# Silicon meltback into liquid gallium: limits and scaling

## The saturation depth

**Student:** Take GaN growth on silicon at 1050 °C, with free gallium of equivalent thickness 10 nm on the substrate. Dissolving silicon does not use up gallium, so why should the meltback stop?

**Lecturer:** It stops when the silicon in the liquid reaches the chemical potential of the solid. We work with these premises:

- The amount of gallium is fixed, and all of it is liquid. None evaporates or reacts with nitrogen.
- The solid is pure silicon, present in excess and in direct contact with the liquid.
- The liquid is an ideal solution. Interface energies and stress are left out.
- The fusion enthalpy $H_f$ of silicon and the molar volumes $V_{\rm Si}$ (solid) and $V_{\rm Ga}$ (liquid) are constants.
- The absolute temperature $T$ lies below the melting point $T_m$ of silicon.

Equivalent thickness means volume per substrate area. The gallium amount per area is thus $n_{\rm Ga}=h_{\rm Ga}/V_{\rm Ga}$, and dissolving $n_{\rm Si}$ removes a mean depth $V_{\rm Si}n_{\rm Si}$.

**Student:** But below $T_m$, turning solid silicon into liquid costs free energy. What pays for it?

**Lecturer:** The entropy of mixing. With constant $H_f$, melting costs $H_f(1-T/T_m)$ per mole. Dividing by $RT$, with $R$ the gas constant, defines

$$u=\frac{H_f}{R}\left(\frac1T-\frac1{T_m}\right)>0 .$$

Let $q=n_{\rm Si}/n_{\rm Ga}$. Measured from pure solid silicon and pure liquid gallium, the Gibbs energy per area in units of $n_{\rm Ga}RT$ is

$$g(q)=qu+q\ln\frac{q}{1+q}-\ln(1+q).$$

Its slope is $g'=u+\ln[q/(1+q)]$, and $g''=1/[q(1+q)]$ is positive, so there is a single minimum. There the silicon mole fraction $q/(1+q)$ takes the liquidus value $x=e^{-u}$. Calling the saturated mole ratio $f$, we obtain

$$h_{\rm Si}=h_{\rm Ga}\frac{V_{\rm Si}}{V_{\rm Ga}}\,f,\qquad f=\frac{x}{1-x}=\frac1{e^u-1}. \tag{1}$$

The factor $1-x$ appears because the dissolved silicon is itself part of the liquid.

## What dimensions decide

**Student:** Could dimensional analysis have given that without the thermodynamics?

**Lecturer:** It gives part of it. The seven quantities $h_{\rm Si}$, $h_{\rm Ga}$, $V_{\rm Si}$, $V_{\rm Ga}$, $H_f$, $RT$ and $RT_m$ involve three independent dimensions: length, amount and energy. By Buckingham's theorem there are four groups, namely $h_{\rm Si}/h_{\rm Ga}$ and

$$v=\frac{V_{\rm Si}}{V_{\rm Ga}},\qquad \sigma=\frac{H_f}{RT_m},\qquad \theta=\frac{T}{T_m}.$$

Since $h_{\rm Si}/h_{\rm Ga}$ is a function of $v$, $\sigma$ and $\theta$, the depth is proportional to $h_{\rm Ga}$, with no crossover in thickness.

**Student:** I can build a second length from the cube root of a molar volume.

**Lecturer:** That root still carries the amount to the power $-1/3$. Removing it takes Avogadro's constant, which does not occur in $g$. Dimensions leave two further facts open. Counting moles makes the depth linear in $v$, whether $v$ is small or large, and equilibrium merges the other two groups into $u=\sigma(1/\theta-1)$.

For numbers, take a model system with the assumed parameters $H_f$ = 50 kJ/mol, $T_m$ = 1700 K, $V_{\rm Si}$ = 12 cm³/mol and $V_{\rm Ga}$ = 11.5 cm³/mol. All numerical results below belong to this model. At $T$ = 1323.15 K it gives $v$ = 1.04, $\sigma$ = 3.54, $\theta$ = 0.778 and $u$ = 1.01. Hence $x$ = 0.365, $f$ = 0.575, and the saturation depth is **6.00 nm**.

## Large and small u

**Student:** The temperature is well below the melting point. I would drop the $1-x$ and use an Arrhenius law.

**Lecturer:** That is the limit of large $u$, reached by $\theta\to0$ at fixed $\sigma$ or by $\sigma\to\infty$ at fixed $\theta$. The geometric series gives

$$f=e^{-u}\left(1+e^{-u}+e^{-2u}+\dots\right). \tag{2}$$

Stopping after $N$ terms omits $x^{N+1}/(1-x)$, which is the fraction $x^N$ of the whole. Your one-term law therefore falls short by the fraction $x$, here 36.5 %. Any chosen value of $u$ corresponds to the temperature

$$T=\frac{T_m}{1+u/\sigma}. \tag{3}$$

To keep the error below 10 % you need $u$ above 2.30, that is, $T$ below 1030 K.

**Student:** Then I will try the other end.

**Lecturer:** Small $u$ is reached by $\theta\to1$ at fixed $\sigma$ or by $\sigma\to0$ at fixed $\theta$. Inverting the series of $e^u-1$ gives

$$f=\frac1u-\frac12+\frac{u}{12}-\frac{u^3}{720}+\dots \tag{4}$$

In terms of temperature the first two terms read

$$h_{\rm Si}\simeq v\,h_{\rm Ga}\left[\frac{RT\,T_m}{H_f\,(T_m-T)}-\frac12\right].$$

The leading term $1/u$ exceeds $f$ by the fraction $(e^u-1)/u-1=u/2+u^2/6+\dots$ The same tolerance now requires $u$ below 0.188, or $T$ above 1614 K. Our setting lies between the two windows, so neither leading term meets the tolerance:

| Form used for $f$ | Depth (nm) | Relative error (%) |
|---|---|---|
| $e^{-u}$ | 3.81 | −36.5 |
| $e^{-u}+e^{-2u}$ | 5.20 | −13.3 |
| $1/u$ | 10.4 | 72.6 |
| $1/u-1/2$ | 5.14 | −14.4 |
| $1/u-1/2+u/12$ | 6.02 | 0.241 |
| Equation (1) | 6.00 | 0 |

**Student:** Three terms of a small-$u$ series come within one percent at $u$ near 1. That looks like luck.

**Lecturer:** The poles of $f$ nearest to the origin, apart from the one at $u=0$, lie at $u=\pm2\pi i$. Series (4) therefore converges for $0<u<2\pi$, and its scale is $2\pi$. The first omitted term, $u^3/720$, amounts to 0.247 % of $f$, which accounts for the error in the table to within a tenth of that error.

## The crossover

**Student:** I would put the crossover where the two leading terms intersect.

**Lecturer:** They do not intersect. For $u>0$ we have $u<e^u-1<e^u$, so $e^{-u}<f<1/u$. Use instead the point where the first term of (2) equals the sum of all the others. The condition $x=x^2/(1-x)$ gives $x=1/2$, $f=1$ and $u=\ln2$, so the liquid holds one silicon atom per gallium atom. By (3),

$$\theta_\times=\frac1{1+(\ln2)/\sigma}.$$

For large $\sigma$ this is $1-(\ln2)/\sigma+\dots$, and the silicon-rich regime shrinks to a narrow interval below $T_m$. For small $\sigma$ it is $(\sigma/\ln2)(1-\sigma/\ln2+\dots)$, and that regime covers most of the range. The model has $T_\times=\theta_\times T_m$ = 1421 K, so our setting is on the gallium-rich side.

How closely do the two leading terms follow the full depth on either side of the crossover? The plot shows the model depth (1) against temperature for $h_{\rm Ga}$ = 10 nm, together with the forms $e^{-u}$ and $1/u$, which bound it from below and from above without ever meeting. The first comes within 10 % only below 1030 K and the second only above 1614 K, so both our setting and $T_\times$ lie in the gap where neither meets the tolerance.

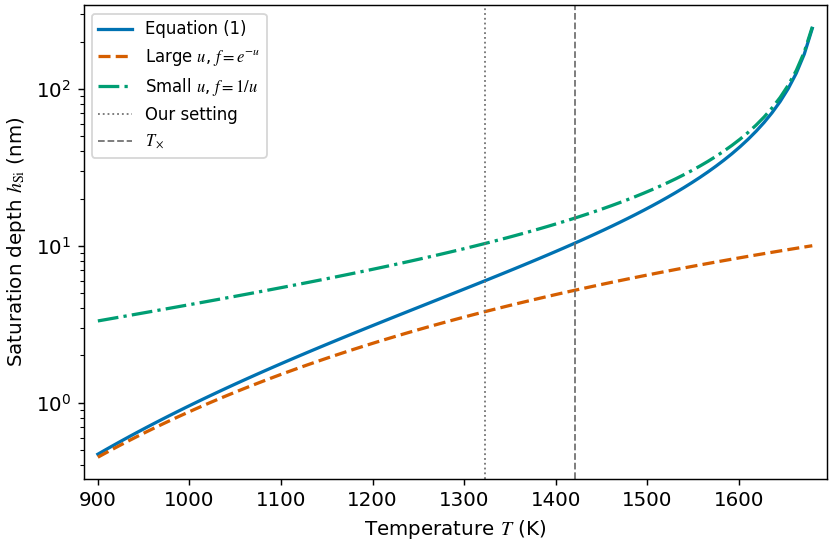

**Student:** Would the slope of an Arrhenius plot of the depth at least give me $H_f$?

**Lecturer:** It does in the limit of large $u$. From $d\ln f/du=-1/(1-x)$ follows the apparent activation energy

$$E_{\rm app}=RT^2\,\frac{\partial\ln h_{\rm Si}}{\partial T}=\frac{H_f}{1-x}.$$

It behaves as $H_f(1+e^{-u}+\dots)$ at large $u$, equals $2H_f$ at the crossover, and grows as $H_f(1/u+1/2+\dots)$ at small $u$. Here it is 78.8 kJ/mol. The same derivative gives the sensitivity to the assumed parameters:

$$\frac{\partial\ln h_{\rm Si}}{\partial\ln H_f}=-\frac{u}{1-x},\qquad \frac{\partial\ln h_{\rm Si}}{\partial\ln T_m}=-\frac{\sigma}{1-x}.$$

These are −1.59 and −5.57, so a small relative change in $T_m$ matters more than the same change in $H_f$.

**Student:** Equation (1) diverges at $T_m$. A finite amount of gallium cannot remove an infinite depth.

**Lecturer:** The premise of excess silicon ends first. A substrate of thickness $d$ is used up when $f=1/\delta$, where $\delta=v\,h_{\rm Ga}/d$. This means $u=\ln(1+\delta)$, and (3) gives the temperature

$$T_d=\frac{T_m}{1+\sigma^{-1}\ln(1+\delta)}. \tag{5}$$

Expanding for a thick substrate, $\delta\ll1$, gives

$$T_m-T_d=\frac{T_m\,\delta}{\sigma}\left[1-\left(\frac12+\frac1\sigma\right)\delta+\dots\right].$$

For an assumed $d$ = 0.5 mm the divergence is cut off 0.0100 K below $T_m$. Above $T_d$ the consumed depth is $d$.

## A nonideal liquid

**Student:** All of this rests on ideal mixing. Which limits survive without it?

**Lecturer:** Add a regular-solution term $\Omega\,\xi(1-\xi)$ per mole of liquid, where $\xi=q/(1+q)$ is the silicon mole fraction. It brings one new group, $w=\Omega/RT$, and adds $wq/(1+q)$ to $g$. The saturated fraction $x_w$ then obeys

$$\ln x_w+w(1-x_w)^2=-u. \tag{6}$$

Take $w<2$. The slope of the left side, $1/x_w-2w(1-x_w)$, is then positive because $x_w(1-x_w)\le1/4$, so the root is unique. The depth is $v\,h_{\rm Ga}f_w$ with $f_w=x_w/(1-x_w)$, and there are four limits.

*Small $|w|$.* To first order, $\ln x_w$ shifts by $-w(1-x)^2$. Since $d\ln f=d\ln x/(1-x)$,

$$f_w=f\,[1-w(1-x)+\dots].$$

The correction reaches order one at $|w|\sim1/(1-x)$, which is 1.58 here.

*Large $u$ at fixed $w$.* With $z=e^{-u-w}$, equation (6) gives $x_w=z(1+2wz+\dots)$, so

$$f_w=z\,[1+(1+2w)z+\dots].$$

*Small $u$ at fixed $w$.* With $\varepsilon=1-x_w$, equation (6) becomes $u=\varepsilon+(\tfrac12-w)\varepsilon^2+\dots$, and $f_w=1/\varepsilon-1$ gives

$$f_w=\frac1u-\frac12-w+\dots$$

*Large negative $w$ at fixed $u$.* Now $|w|\varepsilon^2=u-\varepsilon+\dots$, so $\varepsilon=\sqrt{u/|w|}-1/(2|w|)+\dots$ and

$$f_w=\sqrt{\frac{|w|}{u}}+\frac1{2u}-1+\dots$$

**Student:** So the leading term near $T_m$ survives, while the dilute limit is multiplied by $e^{-w}$. What happens at our temperature?

**Lecturer:** For an assumed $w$ = 0.5, solving (6) gives a depth of 4.10 nm, against 4.10 nm from the first-order formula. With the opposite sign of $w$ the two values are 7.86 nm and 7.91 nm. A positive $\Omega$ reduces the meltback and a negative one increases it. In both cases the depth stays proportional to $h_{\rm Ga}$.

## Finite contact time

**Student:** I still distrust that proportionality. In a given time a very thick gallium layer cannot dig arbitrarily deep.

**Lecturer:** Equation (1) describes saturation, so your objection needs a rate law. Return to the ideal liquid, take it to be well mixed, and let the depth $h(t)$ grow from zero as

$$\frac{dh}{dt}=k\,(x-\xi),\qquad q=\frac{h}{v\,h_{\rm Ga}},$$

with a constant velocity $k$. This supplies a second length, $kt$. With $y=h/h_{\rm Si}$ we have $q=fy$ and $x-\xi=x(1-y)/(1+fy)$. Separating variables gives

$$\frac t\tau=-\ln(1-y)-xy,\qquad \tau=\frac{v\,h_{\rm Ga}}{k\,(1-x)^2}. \tag{7}$$

At early times $t/\tau=(1-x)y+y^2/2+\dots$, which inverts to

$$h=kxt\left[1-\frac{kt}{2v\,h_{\rm Ga}}+\dots\right].$$

At late times $y\to1$ in the term $xy$, so

$$h\simeq h_{\rm Si}\left[1-e^{-x}e^{-t/\tau}\right].$$

The early straight line reaches $h_{\rm Si}$ at $t_\times=(1-x)\tau$. At fixed time the same condition defines a crossover thickness $h_\times=kt(1-x)/v$. Since $t/\tau=(1-x)h_\times/h_{\rm Ga}$, the depth follows (1) for $h_{\rm Ga}\ll(1-x)h_\times$. The early-time correction is $h_\times/[2(1-x)h_{\rm Ga}]$, so for $h_{\rm Ga}\gg h_\times/(1-x)$ the depth tends to $kxt$, independent of the gallium thickness, as you expected.

With an assumed $k$ = 1000 nm/s, our layer has $\tau$ = 0.0259 s and reaches 99 % of saturation in 0.110 s. For a contact time of 1 s, $h_\times$ is 608 nm and $(1-x)h_\times$ is 386 nm, so the model layer is in the saturated regime.

**Student:** You assumed a well-mixed liquid. Diffusion has a time scale of its own.

**Lecturer:** That scale is $t_D=L^2/D$, where $D$ is the diffusivity in the liquid and $L=h_{\rm Ga}+h_{\rm Si}$ is the liquid thickness for additive volumes. The mixing premise is $t_D\ll\tau$. An assumed $D$ = 10⁻⁴ cm²/s gives $t_D/\tau$ = 9.9 × 10⁻⁷. Because $t_D$ scales as $h_{\rm Ga}^2$ and $\tau$ as $h_{\rm Ga}$, the ratio grows linearly with thickness and reaches one at $h_{\rm Ga}$ = 10 mm.

## Local depth and a gallium budget

**Student:** An equivalent thickness says nothing about where the gallium sits. Suppose it gathers into islands.

**Lecturer:** Model them as flat-bottomed columns of fixed footprint that cover a fraction $\phi$ of the surface. Their local gallium thickness is $h_{\rm Ga}/\phi$, so the pits reach the depth $h_{\rm Si}/\phi$ with the time constant $\tau/\phi$. The mean depth at saturation is unchanged. An assumed $\phi$ = 0.05 gives pits 120 nm deep, with a time constant of 0.518 s.

**Student:** And if the mean loss at saturation must stay below 1 nm?

**Lecturer:** Call that limit $h_{\max}$. At fixed temperature, (1) requires $h_{\rm Ga}<h_{\max}/(vf)$, which is 1.67 nm in the model at 1050 °C. At fixed gallium thickness the depth rises with temperature, since $E_{\rm app}>0$, so the bound follows from (5) with $d$ replaced by $h_{\max}$. For 10 nm of gallium the model temperature must stay below 1007 K.